LOCAL ENERGY AND CUSP CONDITIONS FOR TWO-ELECTRON IONS

In diffusion Monte Carlo (DMC) the weight of a walker changes at a rate set by the local energy of the trial function. For a two-electron ion of nuclear charge Z and the trial function exp[−z(r₁ + r₂) + u(r₁₂)], this rate is finite wherever two particles meet if and only if z = Z and u′(0) = 1/2. These are the cusp conditions. Variational Monte Carlo (VMC) with u = 0 selects a different exponent, z = Z − 5/16, and with that exponent the mean weight after one finite time step is infinite, as it is for a walk with no trial function at all.

1. Premises and conventions

We use Hartree atomic units: lengths in bohr (a₀), energies in hartree (E_h), imaginary time in ħ/E_h. The nucleus is a fixed point charge Z ≥ 1 at the origin. The two electrons are nonrelativistic and have position vectors x₁ and x₂. We write

  r₁ = |x₁|,  r₂ = |x₂|,  r₁₂ = |x₁ − x₂|,
  n₁ = x₁/r₁,  n₂ = x₂/r₂,  n₁₂ = (x₁ − x₂)/r₁₂,

and θ is the angle between x₁ and x₂. A configuration is the six-dimensional point X = (x₁, x₂). The symbol ∇ without an index is the six-dimensional gradient, so ∇² = ∇₁² + ∇₂². The Hamiltonian is

  H = −½∇² + V,  V = −Z/r₁ − Z/r₂ + 1/r₁₂.  (1)

A coalescence is a configuration with r₁ = 0, r₂ = 0 or r₁₂ = 0.

The state sought is the singlet ground state. Its spin function is antisymmetric, so its spatial function Φ₀ is symmetric under exchange of x₁ and x₂. We take Φ₀ to be positive and normalisable, with an energy E₀ separated by a gap from the rest of the spectrum.

The trial functions are

  ψ(X) = exp[−z(r₁ + r₂) + u(r₁₂)],  (2)

with z > 0. The function u(r) is twice continuously differentiable for r ≥ 0, and u, u′ and u″ are bounded; primes denote derivatives with respect to r. Every such ψ is positive, symmetric and normalisable.

Derivatives of ψ are taken away from the coalescences, which have zero volume. No delta function is lost in this way: ∇ψ is bounded, so its flux through a sphere of radius ε around a coalescence vanishes at least as fast as ε². For the same reason the coalescences contribute no surface terms when we integrate by parts.

2. The local energy of the product function

The local energy is defined by E_L = (Hψ)/ψ. Put L = ln ψ. Then ∇ψ = ψ∇L and ∇²ψ = ψ(∇²L + |∇L|²), so

  E_L = −½(∇²L + |∇L|²) + V.  (3)

Begin with u = 0, for which L = −z(r₁ + r₂). For a function F of a distance r in three dimensions, the gradient is F′ times the radial unit vector and the Laplacian is F″ + 2F′/r. Hence

  ∇₁L = −z n₁,  ∇₁²L = −2z/r₁,

and likewise for electron 2. Electron 1 contributes the kinetic term −½(−2z/r₁ + z²) = z/r₁ − z²/2. Adding the term of electron 2 and the potential gives

  E_L = −z² + (z − Z)(1/r₁ + 1/r₂) + 1/r₁₂.  (4)

The kinetic energy supplies a term z/r for each electron, which opposes the nuclear attraction −Z/r. It supplies nothing to oppose 1/r₁₂, because this ψ does not depend on r₁₂.

3. The best variational exponent

VMC samples configurations from the normalised density proportional to ψ² and averages E_L over them. Writing ⟨…⟩ for that average,

  E_V = ⟨E_L⟩ = ∫ψHψ dX / ∫ψ² dX ≥ E₀,

where the inequality is the variational theorem. For u = 0 the density is (z³/π)² exp[−2z(r₁ + r₂)], and (4) requires two averages. Both reduce to the integral of rⁿ exp(−kr) from 0 to ∞, which is n!/kⁿ⁺¹.

The first involves one electron:

  ⟨1/r₁⟩ = ⟨1/r₂⟩ = 4z³ ∫₀^∞ r exp(−2zr) dr = z.  (5)

For the second we find the distribution of r₁₂. Integrating over the three angles that orient the triangle of nucleus and electrons leaves the volume element 8π² r₁² r₂² sin θ dθ dr₁ dr₂. The cosine rule, r₁₂² = r₁² + r₂² − 2r₁r₂ cos θ, gives r₁₂ dr₁₂ = r₁r₂ sin θ dθ at fixed r₁ and r₂. The element therefore becomes 8π² r₁r₂r₁₂ dr₁ dr₂ dr₁₂.

Now set p = r₁ + r₂, q = r₁ − r₂ and r = r₁₂. Since r₁r₂ = (p² − q²)/4 and dr₁ dr₂ = ½ dp dq, the element is π²(p² − q²) r dp dq dr. The triangle inequalities restrict the variables to −r ≤ q ≤ r and p ≥ r. Integrating over q and then over p gives the probability density of the electron separation:

  P(r) = z⁶ r ∫ᵣ^∞ (2p²r − 2r³/3) exp(−2zp) dp
       = (z³r²/2)(1 + 2zr + 4z²r²/3) exp(−2zr).  (6)

Its integral over r is 1, and

  ⟨1/r₁₂⟩ = ∫₀^∞ [P(r)/r] dr = (z/2)(1/4 + 1/2 + 1/2) = 5z/8.  (7)

Inserting (5) and (7) into the average of (4), and completing the square,

  E_V(z) = −z² + 2z(z − Z) + 5z/8
         = [z − (Z − 5/16)]² − (Z − 5/16)².  (8)

The minimum lies at

  z = Z − 5/16,  E_V = −(Z − 5/16)².  (9)

This is the lowest variational energy among the functions (2) with u = 0. The choice z = Z has the energy −Z² + 5Z/8, higher by (5/16)². The poles of E_L leave all these averages finite, because a factor 1/r is integrable against the radial element r² dr.

4. Projection and the branching weight

DMC is based on the imaginary-time equation

  ∂Φ/∂t = −(H − E_T)Φ,  (10)

where the constant E_T is a reference energy. A component of Φ with energy E is multiplied by exp[−t(E − E_T)]. Relative to the ground-state component, all others therefore decay at least as fast as the gap dictates. A positive initial function overlaps the positive Φ₀, so Φ becomes proportional to Φ₀ as t → ∞.

The guided walk evolves the product f = ψΦ. Starting from Φ = ψ makes the initial f equal to ψ², the VMC density. Define the drift velocity v = ∇ψ/ψ, so that vf = Φ∇ψ. The product rule gives

  ½∇²f = ½ψ∇²Φ + ∇ψ·∇Φ + ½Φ∇²ψ,
  ∇·(vf) = ∇ψ·∇Φ + Φ∇²ψ.

Subtracting the second line from the first and rearranging,

  ½ψ∇²Φ = ½∇²f − ∇·(vf) + ½Φ∇²ψ.

Multiply (10) by ψ and substitute this expression. The term ½Φ∇²ψ combines with −Vf to give −E_L f, so

  ∂f/∂t = ½∇²f − ∇·(vf) − (E_L − E_T)f.  (11)

The three terms describe diffusion, drift and branching. The branching rate, at which walker weight is gained, is E_T − E_L. Because H is Hermitian, the average of E_L over f is ∫ψHΦ dX / ∫ψΦ dX, which tends to E₀.

We define a finite step of length τ > 0 by treating the terms in turn. First hold v at its value at the starting point X. Diffusion and drift then carry the walker to X′ with the Gaussian probability density

  g(X′|X) = (2πτ)⁻³ exp[−|X′ − X − τv(X)|²/(2τ)].  (12)

Next solve (11) with the branching term alone. This multiplies the walker's weight by

  w(X′) = exp[−τ(E_L(X′) − E_T)].  (13)

In this definition every move is accepted and no cap is placed on w. If the weight is realised by making copies of the walker, w is the expected number of copies at X′. The expected number after a step from X is then

  W(X) = ∫ g(X′|X) w(X′) dX′.  (14)

Equation (11) is an identity that does not need ψ to be normalisable. It thus includes the unguided walk, ψ = 1, obtained by setting z = 0 and u = 0. There f = Φ, v = 0 and E_L = V, and (13) is the primitive weight exp[−τ(V − E_T)]. Near the nucleus it contains the factor exp(τZ/r).

5. The local energy with a correlation factor

Now keep u in (2). The gradient of r₁₂ is n₁₂ with respect to x₁ and −n₁₂ with respect to x₂. With u′ and u″ evaluated at r₁₂,

  ∇₁L = −z n₁ + u′n₁₂,  ∇₂L = −z n₂ − u′n₁₂,
  ∇²L = −2z(1/r₁ + 1/r₂) + 2u″ + 4u′/r₁₂.

The terms in u appear twice in the Laplacian, once for each electron. Squaring and adding the two gradients,

  |∇L|² = 2z² + 2u′² − 2zu′G,  G = (n₁ − n₂)·n₁₂.

Expanding the scalar product gives (n₁ − n₂)·(x₁ − x₂) = (r₁ + r₂)(1 − cos θ), so

  G = (r₁ + r₂)(1 − cos θ)/r₁₂,  0 ≤ G ≤ 2.  (15)

The lower bound is evident from this form. The upper bound holds because G is a component of n₁ − n₂, a vector of length at most 2. Substitution in (3) yields

  E_L = −z² + (z − Z)(1/r₁ + 1/r₂) + (1 − 2u′)/r₁₂ − u″ − u′² + zu′G.  (16)

For u = 0 this reduces to (4).

6. The cusp conditions

To isolate the poles, write u′(r₁₂) = u′(0) + [u′(r₁₂) − u′(0)] and define

  c_n = z − Z,  c_e = 1 − 2u′(0).

Then (16) reads

  E_L = c_n(1/r₁ + 1/r₂) + c_e/r₁₂ + M,  (17)

  M = −z² − 2[u′(r₁₂) − u′(0)]/r₁₂ − u″ − u′² + zu′G.

Let m₁ and m₂ be bounds on |u′| and |u″|. By the mean value theorem, |u′(r₁₂) − u′(0)| ≤ m₂r₁₂. Together with (15) this gives

  |M| ≤ z² + 3m₂ + m₁² + 2zm₁

at every configuration, so all the singular behaviour of E_L lies in the explicit poles of (17).

Let electron 1 approach the nucleus while electron 2 stays at a fixed point away from it. Then r₁E_L → c_n, and E_L is unbounded unless c_n = 0. Let the two electrons approach each other at a point away from the nucleus. Then r₁₂E_L → c_e, and E_L is unbounded unless c_e = 0. Conversely, if both coefficients vanish, E_L = M is bounded everywhere, including the region where all three particles meet. The branching rate is therefore bounded if and only if

  z = Z  and  u′(0) = 1/2.  (18)

Both conditions have the same form. For a pair with reduced mass μ, charge product Q and separation r, the relative motion has the Hamiltonian −∇ᵣ²/(2μ) + Q/r. A factor exp(γr) in ψ adds the pole −γ/(μr) to the local energy, which cancels Q/r when γ = μQ. An electron and the fixed nucleus have μ = 1 and Q = −Z, giving γ = −Z. Two electrons have μ = 1/2 and Q = 1, giving γ = 1/2.

7. What an uncancelled pole does to the weight

The weight (13) contains the exponential of E_L, so the sign of a pole matters. A pole with negative coefficient produces a factor exp(a/r) with a > 0. Every term of the exponential series is then positive, and keeping the fourth-order term gives exp(a/r) ≥ a⁴/(24r⁴). For 0 < ε < δ it follows that

  ∫ r² exp(a/r) dr ≥ (a⁴/24)(1/ε − 1/δ),  (19)

where the integral runs from ε to δ. The right side grows without limit as ε → 0. Thus exp(a/r) is not integrable over any ball around r = 0, however small a is.

Apply this to (14) with c_n < 0. Restrict X′ to a region in which electron 1 lies within δ of the nucleus and electron 2 lies in a fixed ball whose points are at least 2δ from the nucleus. There r₂ ≥ 2δ and r₁₂ ≥ δ, so every term of (17) except c_n/r₁ is bounded. The Gaussian (12) has a positive lower bound on this bounded region. The integrand of (14) is positive elsewhere, so for some constant K > 0

  W(X) ≥ K ∫₀^δ r² exp(τ|c_n|/r) dr = ∞.  (20)

For c_e < 0 the same argument applies to the vector x₁ − x₂, with the midpoint of the electrons kept away from the nucleus. There are three cases in all.

(a) If c_n < 0 or c_e < 0, the mean weight W is infinite for every τ > 0. Each sampled weight is finite with probability one, but the distribution of the weights has no finite mean.

(b) If neither coefficient is negative and at least one is positive, E_L is bounded below. The weight is bounded above and W is finite. At a coalescence with a positive coefficient the rate of removal diverges and w tends to zero.

(c) If both coefficients vanish, the rate is bounded and w lies between two positive constants.

The unguided walk has c_n = −Z and belongs to case (a): its primitive factor exp(τZ/r) is not integrable. The lowest-energy function (2) with u = 0, given by (9), has c_n = −5/16 and also belongs to case (a), with the factor exp[5τ/(16r)]. The function with u = 0 and z = Z has c_n = 0 and c_e = 1 and belongs to case (b). Averaging E_L over the two ends of the step in (13) would replace a by a/2 in (19), which leaves this classification unchanged.

The divergence arises from the finite-step rule. Each electron's hydrogen-like Hamiltonian is bounded below by −Z²/2 and the repulsion is positive, so H ≥ −Z². The propagator exp[−τ(H − E_T)] of equation (10) is therefore a bounded operator, with norm at most exp[τ(Z² + E_T)].

8. A trial function with both cusps

Take z = Z and

  u(r) = r/[2(1 + br)],  (21)

where b > 0 is an assumed parameter of the trial function. With s = 1/(1 + br), which lies in the range 0 < s ≤ 1, the derivatives are u′ = s²/2 and u″ = −bs³. Hence u′(0) = 1/2, and u, u′ and u″ are bounded. Since 1 − s = brs,

  (1 − 2u′)/r = (1 − s)(1 + s)/r = b(s + s²).

Equation (16) becomes

  E_L = −Z² + b(s + s² + s³) − s⁴/4 + Zs²G/2,  (22)

with s evaluated at r₁₂.

For a lower bound, use G ≥ 0 and s + s² + s³ ≥ 3s⁴. The terms after −Z² then have a non-negative sum when b ≥ 1/12. For an upper bound, put G = 2. The resulting expression increases with s, because 2Zs − s³ > 0 for Z ≥ 1, so it is largest at s = 1. For b ≥ 1/12, therefore,

  −Z² ≤ E_L ≤ −Z² + Z + 3b − 1/4.  (23)

The variational energy of this function reduces to one-dimensional integrals. Write ψ = φJ with φ = exp[−Z(r₁ + r₂)] and J = exp[u(r₁₂)], and let H₀ = H − 1/r₁₂. Equation (4) with z = Z shows that H₀φ = −Z²φ. Consequently

  (H₀ + Z²)(φJ) = −½φ∇²J − ∇φ·∇J = −∇·(φ²∇J)/(2φ).

Multiply by φJ and integrate by parts. The result is ½∫φ²|∇J|² dX, in which |∇J|² = 2u′²J². Restoring the repulsion gives E_V = −Z² + ⟨u′² + 1/r₁₂⟩. The averaged quantity depends on r₁₂ alone, and the density of r₁₂ is now proportional to P exp(2u), with P from (6) at z = Z. So

  E_V = −Z² + [∫₀^∞ P exp(2u) (u′² + 1/r) dr] / [∫₀^∞ P exp(2u) dr].  (24)

9. Numerical illustration: Be²⁺

Take Z = 4, a time step τ = 0.01 ħ/E_h and the assumed value b = 0.5 a₀⁻¹. We compare four walks:

  U: unguided, with ψ = 1.
  A: the product function with the exponent (9), z = 3.6875 and u = 0.
  B: the product function with the nuclear cusp, z = Z and u = 0.
  C: the function with both cusps, z = Z and u from (21).

Equations (9), (8) and (24) give the variational energies

  A: -13.5977 E_h,  B: -13.5000 E_h,  C: -13.6278 E_h.

Imposing the nuclear cusp alone raises the energy by 0.0977 E_h. Adding the correlation factor with the assumed b brings it 0.0302 E_h below that of A. We set E_T equal to the variational energy of C in all four walks.

Consider two paths, each with a fixed distance d = 0.25 a₀. On path N, electron 1 approaches the nucleus with r₁ = r, r₂ = d and θ a right angle, so r₁₂ = √(r² + d²) and G = (r + d)/r₁₂. On path E, the electrons approach each other with r₁ = r₂ = d and r₁₂ = r, so G = r/d.

Local energies from (16), in E_h:

  Path | r in a₀ | U | A | B | C
  N | 0.1 | -52.29 | -14.26 | -12.29 | -12.96
  N | 0.01 | -412.00 | -42.10 | -12.00 | -13.32
  N | 0.001 | -4012.00 | -323.35 | -12.00 | -13.38
  E | 0.1 | -22.00 | -6.10 | -6.00 | -14.12
  E | 0.01 | 68.00 | 83.90 | 84.00 | -14.68
  E | 0.001 | 968.00 | 983.90 | 984.00 | -14.74

Weights from (13) at r = 0.001 a₀:

  Path | U | A | B | C
  N | 2.32 × 10¹⁷ | 22.1 | 0.984 | 0.998
  E | 5.46 × 10⁻⁵ | 4.65 × 10⁻⁵ | 4.65 × 10⁻⁵ | 1.01

On path N the weights of U and A grow as exp(a/r), with a = τZ = 0.0400 a₀ for U and a = 5τ/16 = 0.003125 a₀ for A. By (20) both walks have an infinite mean weight. Walk B has a bounded weight, but on path E that weight tends to zero, as do those of U and A.

The distance r runs from 0.01 a₀ to d = 0.25 a₀ in the plot of the local energy (16) along the two paths, with Z = 4 and b = 0.5 a₀⁻¹ held fixed. As r decreases, the local energy of A falls without limit on path N, while that of B levels off on path N but rises without limit on path E, where A lies only 0.10 E_h below B and is not drawn. Only C, which has both cusps, stays bounded on both paths.

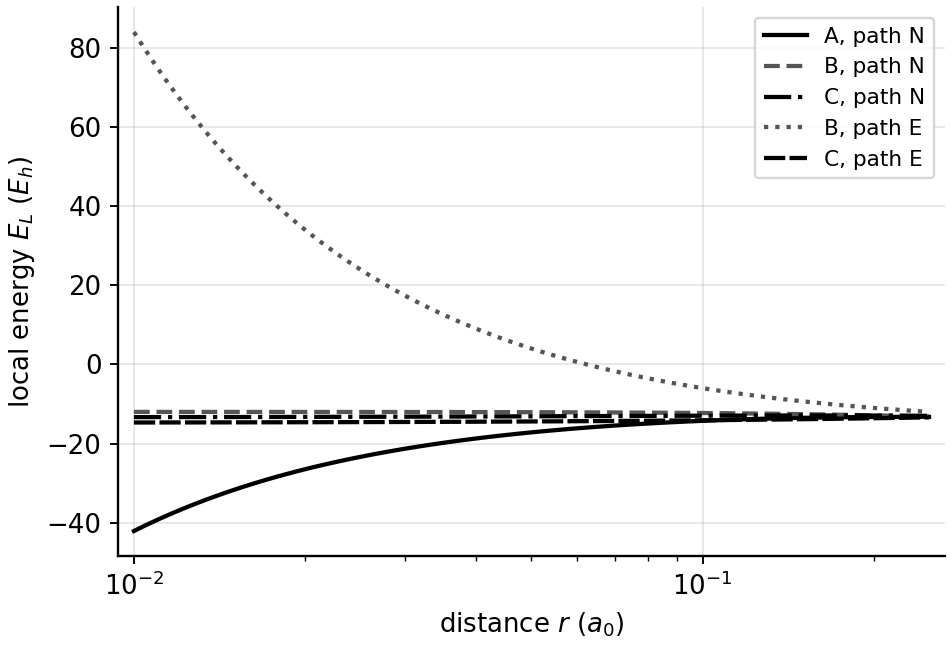

For C, equation (23) confines the local energy at every configuration to the interval from -16.00 to -10.75 E_h. Every one-step weight of this walk therefore lies between 0.972 and 1.024.